The plot shows the two stretching wavenumbers of a linear chain, end atom–carbon–oxygen, as the spring between end atom and carbon is stiffened. The horizontal axis is that spring's force constant $k_1$, logarithmic from 7 to $10^5$ N/m; the vertical axis runs linearly from 0 to 3000 cm⁻¹. The model is harmonic, with motion along the axis, no coupling term between the springs, and a fixed CO force constant.

Each chain contributes two branches. Solid salmon curves belong to end atom X, of unknown mass $M$; dashed blue ones to an end atom of 50 u. A dotted horizontal line marks free CO at 2169 cm⁻¹, and a dash-dotted vertical line marks a typical metal carbonyl at 200 N/m.

Both upper branches start on the dotted line at the left. They rise almost as one past the vertical line, then separate and leave through the top, salmon first. Both lower branches climb from near the bottom in a stretched S and flatten at the right, always below the dotted line. Salmon stays above blue throughout, ending about five eighths of the way from the 1800 to the 2000 gridline; blue ends just under 1600.

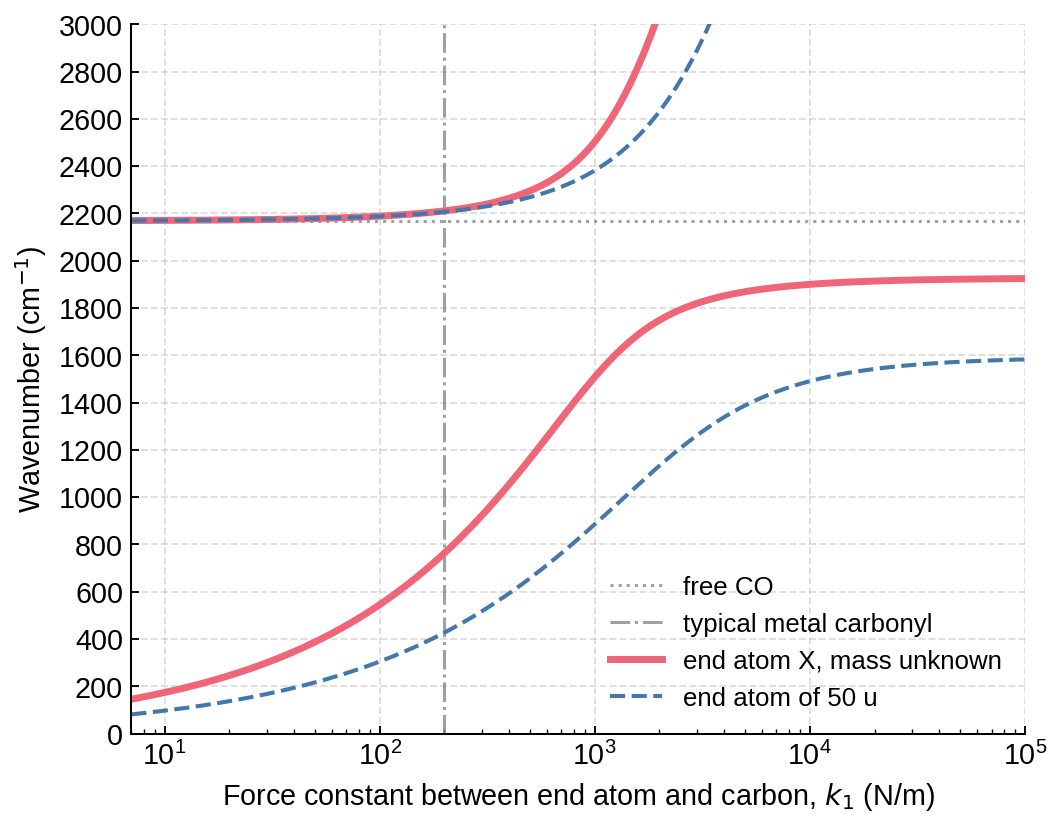

The right-hand plateau gives the mass of X. There the end spring is so stiff that X and carbon move as one body against oxygen. The CO spring then sets the wavenumber, and its force constant cancels in the ratio to free CO:

$$\left(\frac{\tilde\nu_{\rm plateau}}{\tilde\nu_{\rm CO}}\right)^2=\frac{1/(M+12)+1/15.995}{1/12+1/15.995}$$

with masses in u. Reading the salmon plateau as 1925 cm⁻¹ makes the left side 0.7877. Multiplying by the denominator, 0.14585, and subtracting 0.06252 leaves $1/(M+12)=0.0524$, so $M\approx7$ u. A reading error of 10 cm⁻¹ shifts this by about 0.4 u.

The opposite end of the same branch provides a check. When $k_1$ is small, CO moves as a nearly rigid 28 u unit against the end atom, so the lower wavenumber scales as $\sqrt{1/M+1/28}$. At $k_1=10$ N/m the salmon curve is about 1.8 times as high as the blue one. Hence

$$\frac1M\approx1.8^2\left(\frac1{50}+\frac1{28}\right)-\frac1{28}\approx0.145,$$

again $M\approx7$ u, the mass of lithium-7.

At 200 N/m the two upper branches are nearly indistinguishable, although the end masses differ sevenfold. In this mode carbon pushes against the end spring while the end atom hardly moves, so the carbonyl band senses the spring and almost nothing of the mass behind it. The lower band at the same $k_1$ separates the two chains by more than 300 cm⁻¹, but it senses both mass and spring: 7 u at about 60 N/m gives the same wavenumber as 50 u at 200 N/m. On the plateau $k_1$ drops out, but only at force constants far beyond those of chemical bonds. In a real spectrum, then, the lower band yields the mass once $k_1$ is known independently.